# Green functions and Wick's theorem at fixed auxiliary field

Determinant quantum Monte Carlo writes the trace of an interacting fermion system as a sum over auxiliary fields. In each field the fermions are free, and their correlation functions follow from one-particle Green functions. We derive this statement for a general lattice and then check it in closed form on two sites with two time slices, where the sum has 16 terms. The observable is the s-wave pair susceptibility of the attractive Hubbard model at $U=-4\,t$ and density $n=0.7$ per site.

## 1. Conventions

We set $\hbar=k_B=1$. On $N_s$ sites the Hamiltonian is $H=K+V$, with

$$K=\sum_{\sigma}\sum_{ij}c^\dagger_{i\sigma}h_{ij}c_{j\sigma},\qquad V=U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),\qquad U<0 .$$

The matrix $h$ has $-\mu$ on the diagonal and $-t$ between neighbours, with $t>0$. The inverse temperature is cut into $L$ slices, $\beta=L\,\Delta\tau$, and every time $\tau$ below is a grid point $\tau_m=m\,\Delta\tau$ with $0\le m\le L$. The sliced model is defined by

$$\mathcal T=e^{-\Delta\tau V}e^{-\Delta\tau K},\qquad Z=\operatorname{Tr}\mathcal T^{L}.$$

By the Trotter product formula $\mathcal T^L\to e^{-\beta H}$ as $L\to\infty$ at fixed $\beta$. All results on this page refer to finite $L$.

On each site and slice we decouple the interaction with an Ising variable $s$:

$$e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\frac{1}{2\sqrt v}\sum_{s=\pm1}e^{\lambda s(n_\uparrow+n_\downarrow-1)},\qquad v=\cosh\lambda=e^{-\Delta\tau U/2}. \tag{1}$$

Both sides equal $v^{1/2}$ on an empty or doubly occupied site and $v^{-1/2}$ on a singly occupied one, which proves the identity. The field $s_{im}$ couples equally to the two spins, so we treat one spin and drop its label. Slice $m$ then has a Fock-space operator $\hat B_m$ and an $N_s\times N_s$ matrix $B_m$:

$$\hat B_m=e^{\lambda\sum_i s_{im}n_i}\,e^{-\Delta\tau\sum_{ij}c_i^\dagger h_{ij}c_j},\qquad B_m=\operatorname{diag}\!\left(e^{\lambda s_{im}}\right)e^{-\Delta\tau h}.$$

Later slices stand to the left: $B(\tau_m,\tau_{m'})=B_m\cdots B_{m'+1}$, with $B(\tau,\tau)=1$, and likewise for the operators. We abbreviate $B=B(\beta,0)$ and $\hat B=\hat B(\beta,0)$.

On states with $r$ particles, $\hat B$ acts as the $r$-th antisymmetric power of $B$, whose trace is the sum of the principal minors of order $r$. These minors add up to $\det(1+B)$. With both spins included,

$$Z=\sum_s w(s),\qquad w(s)=(4v)^{-N_sL/2}\,e^{-\lambda\sum_{im}s_{im}}\,D^2,\qquad D=\operatorname{Tr}\hat B=\det(1+B). \tag{2}$$

We assume $D\ne0$ for every field. Since $D$ is real, $w$ is then positive. Time evolution and averages in a fixed field are defined by

$$X(\tau)=\hat B(\tau,0)^{-1}X\,\hat B(\tau,0),\qquad \langle O\rangle_s=\frac{\operatorname{Tr}[\hat B\,O]}{D}.$$

In this notation $c^\dagger(\tau)$ is the evolved creation operator, which need not be the adjoint of $c(\tau)$. For operators containing both spins, $\hat B$ is replaced by $\hat B_\uparrow\hat B_\downarrow$ and $D$ by $D^2$. A bar denotes the field average, $\overline{f}=\sum_s w(s)f(s)/Z$. Inserting Eq. (1) in every slice gives

$$\frac1Z\operatorname{Tr}\left[\mathcal T^{L-m}X\,\mathcal T^{m}Y\right]=\overline{\langle X(\tau_m)Y(0)\rangle_s}. \tag{3}$$

## 2. The general statement

### Green functions

The equal-time function and the two time-displaced functions are

$$G_{ij}(\tau)=\langle c_i(\tau)c_j^\dagger(\tau)\rangle_s,\qquad G_{ij}(\tau,0)=\langle c_i(\tau)c_j^\dagger(0)\rangle_s,\qquad G_{ij}(0,\tau)=-\langle c_j^\dagger(\tau)c_i(0)\rangle_s .$$

The minus sign is that of fermionic time ordering, with $\tau$ counted as the later time also when $\tau=0$.

For a bilinear $\hat X=\sum_{ij}c_i^\dagger X_{ij}c_j$ we have $[c_i,\hat X]=\sum_jX_{ij}c_j$ and $[c_j^\dagger,\hat X]=-\sum_ic_i^\dagger X_{ij}$. Each exponential in $\hat B(\tau,0)$ therefore transforms the fermion operators linearly, and applying the factors in turn gives

$$c_i(\tau)=\sum_jB(\tau,0)_{ij}\,c_j,\qquad c_j^\dagger(\tau)=\sum_ic_i^\dagger\,[B(\tau,0)^{-1}]_{ij}. \tag{4}$$

At $\tau=\beta$ the first relation reads $c_i\hat B=\hat B\sum_jB_{ij}c_j$. For any operator $O$, cyclicity of the trace then gives $\langle Oc_i\rangle_s=\sum_jB_{ij}\langle c_jO\rangle_s$. We add $\langle c_iO\rangle_s$ to both sides and invert $1+B$. The same steps for $c_i^\dagger$ involve $B^{-1}$, with $(1+B^{-1})^{-1}=1-(1+B)^{-1}$. Writing $g=(1+B)^{-1}$, we obtain

$$\langle c_iO\rangle_s=\sum_jg_{ij}\langle\{c_j,O\}\rangle_s,\qquad \langle c_i^\dagger O\rangle_s=\sum_j(1-g)_{ji}\langle\{c_j^\dagger,O\}\rangle_s. \tag{5}$$

Choosing a single fermion operator for $O$ gives $G(0)=g$ and $\langle c_i^\dagger c_j\rangle_s=[1-G(0)]_{ji}$. Equation (4) moves these results to other times. In particular $G(\tau)=B(\tau,0)G(0)B(\tau,0)^{-1}$, and with $B=B(\beta,\tau)B(\tau,0)$ we find

$$\begin{aligned}G(\tau)&=[1+B(\tau,0)B(\beta,\tau)]^{-1},\\ G(\tau,0)&=B(\tau,0)\,G(0),\\ G(0,\tau)&=-[1-G(0)]\,B(\tau,0)^{-1}.\end{aligned} \tag{6}$$

At the end of the interval, $G(\beta,0)=BG(0)=1-G(0)$.

### Wick's theorem

Let $x_0,\dots,x_r$ be linear combinations of the $c_i$ and $c_i^\dagger$, with $r$ odd. Equation (5) says that $\langle x_0O\rangle_s=\langle\{\tilde x_0,O\}\rangle_s$, where $\tilde x_0$ is another linear combination that does not depend on $O$. The anticommutator $\{\tilde x_0,x_u\}$ is a number, and the choice $O=x_u$ shows that this number is $\langle x_0x_u\rangle_s$. For $O=x_1\cdots x_r$, moving $\tilde x_0$ through the product gives

$$\langle x_0x_1\cdots x_r\rangle_s=\sum_{u=1}^{r}(-1)^{u-1}\langle x_0x_u\rangle_s\,\langle x_1\cdots x_{u-1}x_{u+1}\cdots x_r\rangle_s. \tag{7}$$

Repeated use of Eq. (7) reduces any even product to a signed sum over pairings. By Eq. (4), operators at different times are among the allowed $x_u$. The contractions $\langle cc\rangle_s$ and $\langle c^\dagger c^\dagger\rangle_s$ vanish by Eq. (5). For four operators of one spin at one time, with $G=G(\tau)$,

$$\langle c_i^\dagger c_jc_k^\dagger c_l\rangle_s=(1-G)_{ji}(1-G)_{lk}+(1-G)_{li}\,G_{jk}. \tag{8}$$

For two densities of one spin at different times,

$$\langle n_i(\tau)n_j(0)\rangle_s=[1-G(\tau)]_{ii}\,[1-G(0)]_{jj}-G_{ji}(0,\tau)\,G_{ij}(\tau,0). \tag{9}$$

The premises of Eqs. (6)–(9) are a finite number of orbitals, a trace over the whole Fock space, slices built from exponentials of number-conserving bilinears, and $D\neq0$. The slices need not commute or be Hermitian.

### The pair susceptibility

The uniform s-wave pair operator is $A=\sum_ic_{i\downarrow}c_{i\uparrow}$. Equation (7) applies to both spins together, with the block-diagonal matrix $B\oplus B$, so contractions between opposite spins vanish. One pairing remains in $\langle A(\tau)A^\dagger(0)\rangle_s$, and it has a positive sign:

$$P(\tau)\equiv\frac1{N_s}\overline{\langle A(\tau)A^\dagger(0)\rangle_s}=\frac1{N_s}\sum_{ij}\overline{G_{ij}(\tau,0)^2}. \tag{10}$$

We define the susceptibility $\chi$ of the sliced model as the trapezoidal sum for $\int_0^\beta P(\tau)\,d\tau$ on the time grid. For $L=2$,

$$\chi=\frac\beta4\left[P(0)+2P(\beta/2)+P(\beta)\right]. \tag{11}$$

## 3. Two sites and two slices

On one site the $B_m$ are numbers and commute, and with one slice there is no time between $0$ and $\beta$. The smallest model that tests both the matrix order and the time displacement in Eq. (6) thus has $N_s=2$ and $L=2$. Its two sites share one bond. We write

$$\theta=\frac{\beta t}{2},\quad p=\cosh\theta,\quad q=\sinh\theta,\quad y=e^{\beta\mu/2},\quad z=y^2,\quad a_m=e^{\lambda s_{1m}},\quad b_m=e^{\lambda s_{2m}}.$$

Since $p^2-q^2=1$, the slice matrices have $\det B_m=za_mb_m$. They and their product are

$$B_m=y\begin{pmatrix}pa_m&qa_m\\qb_m&pb_m\end{pmatrix},\qquad B=B_2B_1=z\begin{pmatrix}a_2(p^2a_1+q^2b_1)&pq\,a_2(a_1+b_1)\\pq\,b_2(a_1+b_1)&b_2(q^2a_1+p^2b_1)\end{pmatrix}.$$

For a $2\times2$ matrix $\det(1+B)=1+\operatorname{tr}B+\det B$, so

$$D=1+zR+z^2\Pi,\qquad R=p^2(a_1a_2+b_1b_2)+q^2(a_1b_2+b_1a_2),\qquad \Pi=a_1b_1a_2b_2 .$$

Every term is positive, so the premise $D\ne0$ holds for all 16 fields.

The adjugate of a $2\times2$ matrix is $\operatorname{adj}X=(\operatorname{tr}X)\,1-X$. It obeys $X\operatorname{adj}X=(\det X)\,1$ and $\operatorname{adj}(B_2B_1)=\operatorname{adj}B_1\operatorname{adj}B_2$. With these rules Eq. (6) becomes

$$\begin{aligned}D\,G(0)&=1+\operatorname{adj}(B_2B_1),& D\,G(\beta/2,0)&=B_1+\det B_1\,\operatorname{adj}B_2,\\ D\,G(\beta/2)&=1+\operatorname{adj}(B_1B_2),& D\,G(0,\beta/2)&=-B_2-\det B_2\,\operatorname{adj}B_1 .\end{aligned} \tag{12}$$

The function that enters $P(\beta/2)$ is, entry by entry,

$$G(\beta/2,0)=\frac yD\begin{pmatrix}pa_1(1+zb_1b_2)&qa_1(1-zb_1a_2)\\qb_1(1-za_1b_2)&pb_1(1+za_1a_2)\end{pmatrix}. \tag{13}$$

## 4. Direct check in Fock space

One spin has four states: $|0\rangle$, the two states $|i\rangle=c_i^\dagger|0\rangle$, and $|12\rangle=c_1^\dagger c_2^\dagger|0\rangle$. In this basis the slice operator is block diagonal,

$$\hat B_m=1\oplus B_m\oplus\det B_m ,$$

and the trace of $\hat B_2\hat B_1$ is the $D$ found above. Let $\epsilon$ be the antisymmetric matrix with $\epsilon_{12}=1$. Then $c_j^\dagger|k\rangle=\epsilon_{jk}|12\rangle$, $c_i|12\rangle=\sum_k\epsilon_{ik}|k\rangle$ and $\epsilon X^{T}\epsilon^{T}=\operatorname{adj}X$.

**Two operators.** In $\operatorname{Tr}[\hat B_2c_i\hat B_1c_j^\dagger]$ the vacuum contributes $(B_1)_{ij}$, because the added particle travels alone through the first slice. A one-particle state is raised to $|12\rangle$, picks up $\det B_1$, and returns to the one-particle sector for the second slice. The state $|12\rangle$ is annihilated by $c_j^\dagger$. Hence

$$\operatorname{Tr}[\hat B_2c_i\hat B_1c_j^\dagger]=(B_1)_{ij}+\det B_1\sum_{kl}\epsilon_{il}(B_2)_{kl}\epsilon_{jk}=(B_1+\det B_1\operatorname{adj}B_2)_{ij}.$$

With the operators exchanged, the one-particle states pass through the vacuum and $|12\rangle$ passes through the one-particle sector:

$$\operatorname{Tr}[\hat B_2c_j^\dagger\hat B_1c_i]=(B_2+\det B_2\operatorname{adj}B_1)_{ij}.$$

These traces are $D\,G_{ij}(\beta/2,0)$ and $-D\,G_{ij}(0,\beta/2)$ of Eq. (12). In the first trace, replacing $B_1$ by the unit matrix and $B_2$ by $B_2B_1$ or $B_1B_2$ gives the two equal-time functions.

**Four operators at one time.** The product $n_1n_2$ projects on $|12\rangle$, so directly $\langle n_1n_2\rangle_s=\det B/D$. Equation (8), with $G=G(0)$ and $G_{12}=-(1-G)_{12}$, gives

$$(1-G)_{11}(1-G)_{22}-(1-G)_{21}(1-G)_{12}=\det(1-G)=\frac{\det B}{\det(1+B)},$$

which is the same. On two sites, anticommutation reduces every product $c_i^\dagger c_jc_k^\dagger c_l$ to bilinears and a multiple of $n_1n_2$, so this covers all index choices.

**Four operators at two times.** Summing over the one-particle and two-particle sectors gives

$$\operatorname{Tr}[\hat B_2n_1\hat B_1n_2]=(B_2)_{21}(B_1)_{12}+\det B=za_1b_2\,(q^2+zb_1a_2). \tag{14}$$

By Eq. (12), $D^2$ times the right side of Eq. (9), for $i=1$, $j=2$ and $\tau=\beta/2$, is

$$za_1b_2\left[z(p^2a_2+q^2b_2+zb_1a_2b_2)(q^2a_1+p^2b_1+za_1b_1a_2)+q^2(1-zb_1a_2)^2\right].$$

Collecting powers of $z$ and using $p^4-2q^2=1+q^4$ turns the square bracket into $(q^2+zb_1a_2)\,D$. One factor $D$ cancels, and Wick's theorem reproduces Eq. (14) divided by $D$.

## 5. The sum over the 16 fields

The weight in Eq. (2) is $w=D^2/(16v^2\Pi)$. Its factor $D^2$ cancels the denominators of the two Green functions in Eq. (10). Let $E$ denote the unweighted mean over the fields. The four variables $a_1,b_1,a_2,b_2$ are independent under $E$, and each of them, like its inverse, has mean $v$. We define

$$C=\cosh2\theta,\qquad S=\sinh2\theta,\qquad Y=C\,(v+v^{-1}),\qquad Q=v^2C^2+S^2 .$$

With $W=z^{-2}\sum_{ij}B_{ij}^2$, multiplying out the monomials gives

$$E[\Pi]=E[1/\Pi]=v^4,\qquad E[R]=E[R/\Pi]=2Cv^2,$$

$$E[R^2/\Pi]=(C^2+1)(v^4+1)+2S^2v^2,\qquad E[W/\Pi]=2v^2Q .$$

The partition function $Z=v^{-2}E[D^2/\Pi]$ is therefore

$$Z=v^2(1+z^4)+4C(z+z^3)+Z_2z^2,\qquad Z_2=Y^2+v^2+3v^{-2}-2 . \tag{15}$$

For $P(0)$, the squared entries of $D\,G(0)$ add up to $2+2zR+z^2W$. For $P(\beta)$, those of $D\,[1-G(0)]=B+z^2\Pi\,1$ add up to $z^2W+2z^3\Pi R+2z^4\Pi^2$. For $P(\beta/2)$ we square the entries of $D\,G(\beta/2,0)$ in Eq. (13) and divide by $\Pi$. Each diagonal entry then has mean $zp^2v^2[v^2(1+z^2)+2z]$, and each off-diagonal entry has mean $zq^2v^2[v^2(1+z^2)-2z]$. Equation (10) becomes

$$\begin{aligned}Z\,P(0)&=v^2+2Cz+Qz^2,\\ Z\,P(\beta/2)&=v^2C(z+z^3)+2z^2,\\ Z\,P(\beta)&=Qz^2+2Cz^3+v^2z^4 .\end{aligned} \tag{16}$$

## 6. The same result without fields

The interacting two-site system has 16 states, and $\mathcal T$ conserves the particle number $N$. Let $|d\rangle$ be the normalised even combination of the two states with one doubly occupied site and one empty site. Hopping couples $|d\rangle$ to the singlet with one particle per site, with matrix element $-2t$ for a suitable phase of the singlet. The other two-particle states have zero hopping energy. For $N=1$ and $N=3$ the interaction energies of the two sites cancel. The blocks of $\mathcal T$ are as follows.

| $N$ | States | Block of $\mathcal T/y^N$ |
|---|---|---|
| 0 or 4 | empty or full | $v$ |
| 1 or 3 | hopping energy $\mp t$, two spin states each | $e^{\pm\theta}$ |
| 2 | three triplet states | $v^{-1}$ |
| 2 | odd combination of double occupancies | $v$ |
| 2 | $d$ and the singlet | $M$ |

Here

$$M=\begin{pmatrix}vC&vS\\S/v&C/v\end{pmatrix},\qquad \operatorname{tr}M^2=Y^2-2,\qquad (M^2)_{dd}=Q .$$

Adding the traces of the squared blocks gives Eq. (15).

The operator $A^\dagger$ takes the vacuum to $\sqrt2\,|d\rangle$, takes $|d\rangle$ to $\sqrt2$ times the full state, and annihilates the two-particle states orthogonal to $|d\rangle$. It has the same form in the bonding and antibonding orbitals as in the site orbitals. Acting on one particle in either of these orbitals, it fills the other orbital with unit amplitude and so reverses the hopping energy. The sectors $N=0,1,2$ contribute in turn

$$\tfrac12\operatorname{Tr}[\mathcal TA\mathcal TA^\dagger]=\tfrac12\left[2v\,M_{dd}\,z+4z^2+2M_{dd}\,v\,z^3\right]=v^2C(z+z^3)+2z^2 .$$

The same matrix elements give $\tfrac12\operatorname{Tr}[\mathcal T^2AA^\dagger]=v^2+2Cz+Qz^2$ and $\tfrac12\operatorname{Tr}[A\mathcal T^2A^\dagger]=Qz^2+2Cz^3+v^2z^4$. All three lines of Eq. (16) are recovered without an auxiliary field or Wick's theorem, as Eq. (3) requires.

## 7. Numbers

We take $U=-4\,t$ and $n=0.7$, with an assumed inverse temperature $\beta t=1.0$. The values below belong to this two-site, two-slice model. The decoupling constants are $v=2.718$ and $\lambda=1.657$.

The coefficient of $z^N$ in Eq. (15) is the weight of the $N$-particle sector, so the density per site is

$$n=\frac{z}{2Z}\frac{\partial Z}{\partial z}=\frac{2Cz+Z_2z^2+6Cz^3+2v^2z^4}{Z}.$$

The derivative $\partial n/\partial\ln z$ is half the variance of $N$ and is positive, so the density fixes $z$ uniquely. The root is $z=0.6224$, which gives $\mu=-0.474\,t$ and $Z=24.86$.

### One field

Choose $(s_{11},s_{21})=(+1,-1)$ on the first slice and $(s_{12},s_{22})=(-1,+1)$ on the second. This field has $D=7.627$ and probability $w/Z=0.0198$. Equation (6) gives the following entries.

| Function | 11 | 12 | 21 | 22 |
|---|---|---|---|---|
| $G(0)$ | 0.8446 | -0.0497 | -1.3675 | 0.2357 |
| $G(\beta/2)$ | 0.2357 | -1.3675 | -0.0497 | 0.8446 |
| $G(\beta/2,0)$ | 0.9927 | 0.2764 | -0.1657 | 0.0361 |
| $G(0,\beta/2)$ | -0.0361 | 0.1657 | -0.2764 | -0.9927 |

The equal-time function depends on $\tau$ and is not symmetric. Moreover $|G_{21}(0)|>1$, although the operator $c_2c_1^\dagger$ has norm 1. The fixed-field average is therefore not an expectation value in any density matrix.

For $\langle n_1(\beta/2)n_2(0)\rangle_s$, the product of densities in Eq. (9) is 0.5842 and the exchange term, including its minus sign, is 0.0764. Their sum is 0.6606. The Fock-space trace of Eq. (14), divided by $D$, is 0.6606.

### All fields

The table compares the field sum with traces of the $16\times16$ matrices in Eq. (3). Its last column is the quantity $P_0$ defined in Section 8.

| $\tau$ | $P$ from Eq. (16) | $P$ from the traces | $P_0$ |
|---|---|---|---|
| $0$ | 0.67024 | 0.67024 | 0.45327 |
| $\beta/2$ | 0.42724 | 0.42724 | 0.09633 |
| $\beta$ | 0.37024 | 0.37024 | 0.15327 |

Since $G(\beta,0)=1-G(0)$, Eq. (10) implies the sum rule $P(0)-P(\beta)=2\operatorname{tr}\overline{G}(0)/N_s-1=1-n$. The table gives 0.30000 for this difference. Equation (11) yields

$$\chi=0.4737\,/t .$$

## 8. Factorising after the field average

Wick's theorem was proved for each field separately. Applying it to the averaged Green function instead would give

$$P_0(\tau)=\frac1{N_s}\sum_{ij}\left[\overline{G}_{ij}(\tau,0)\right]^2 .$$

Subtracting this from Eq. (10) leaves a sum of variances,

$$P(\tau)-P_0(\tau)=\frac1{N_s}\sum_{ij}\overline{\left[G_{ij}(\tau,0)-\overline{G}_{ij}(\tau,0)\right]^2}\;\ge\;0, \tag{17}$$

where the inequality holds because $G$ is real and the weights are positive.

On two sites, exchanging $a_m\leftrightarrow b_m$ leaves $w$ unchanged and swaps the site labels. Hence $\overline G_{11}=\overline G_{22}$, $\overline G_{12}=\overline G_{21}$ and $P_0=\overline G_{11}^{\,2}+\overline G_{12}^{\,2}$. Averaging Eq. (12) monomial by monomial, as in Section 5, gives

$$\begin{aligned}\overline G_{11}(0)&=1-n/2,\\ Z\,\overline G_{12}(0)&=-pq\,z\left[2(1+z^2)+zY(v+v^{-1})\right],\\ Z\,\overline G_{11}(\beta/2,0)&=yp\left[v(1+z^3)+(z+z^2)(Y+v^{-1})\right],\\ Z\,\overline G_{12}(\beta/2,0)&=yq\left[v(1-z^3)+(z-z^2)(Y-v^{-1})\right].\end{aligned}$$

Together with $\overline G(\beta,0)=1-\overline G(0)$, these produce the last column of the table. Inserting $P_0$ in Eq. (11) gives $\chi_0=0.1998\,/t$, so that $\chi/\chi_0=2.37$. By Eq. (17), the difference $\chi-\chi_0=0.274\,/t$ is the variance of the Green function over the fields, summed over sites and times with the weights of Eqs. (10) and (11). To obtain $\chi$, the two Green functions must be multiplied in each field before the average is taken.

The plot below shows $\chi$ and $\chi_0$ against $U$ for two sites and two slices at $\beta t=1.0$, with $z$ adjusted at each $U$ to keep $n=0.7$. The curves meet at $U=0$, where $\lambda=0$ and the Green function is the same in every field. As the attraction grows, $\chi$ rises while $\chi_0$ falls, so the whole enhancement of the pair susceptibility in this model comes from the variance in Eq. (17).

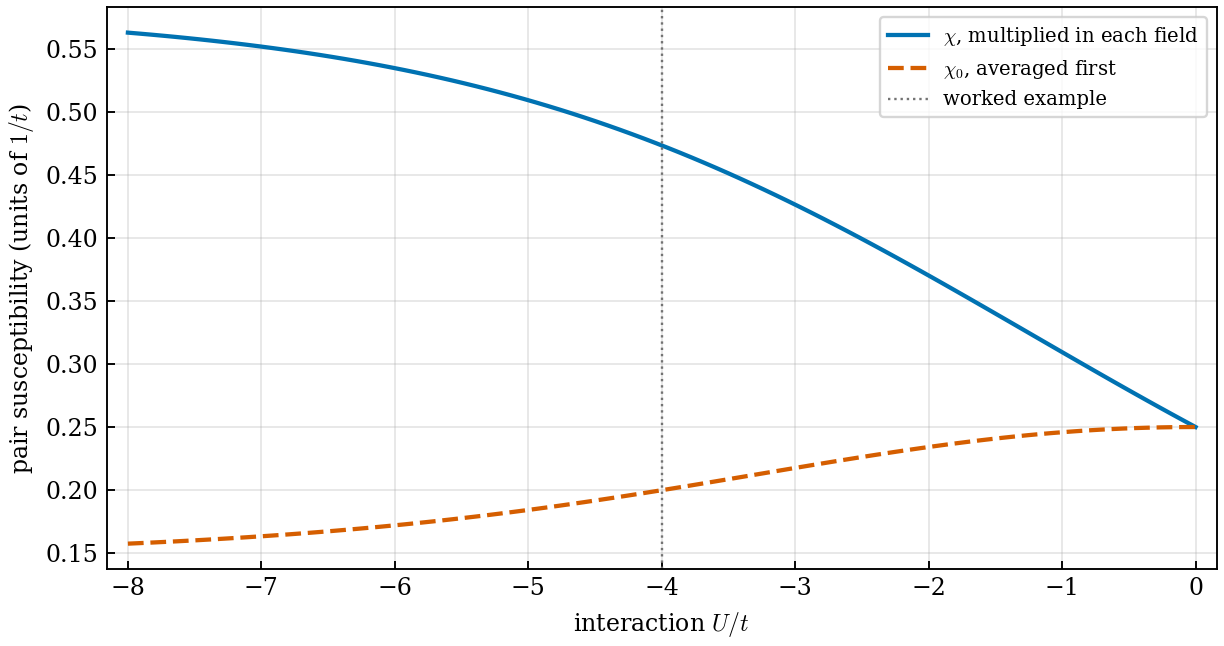

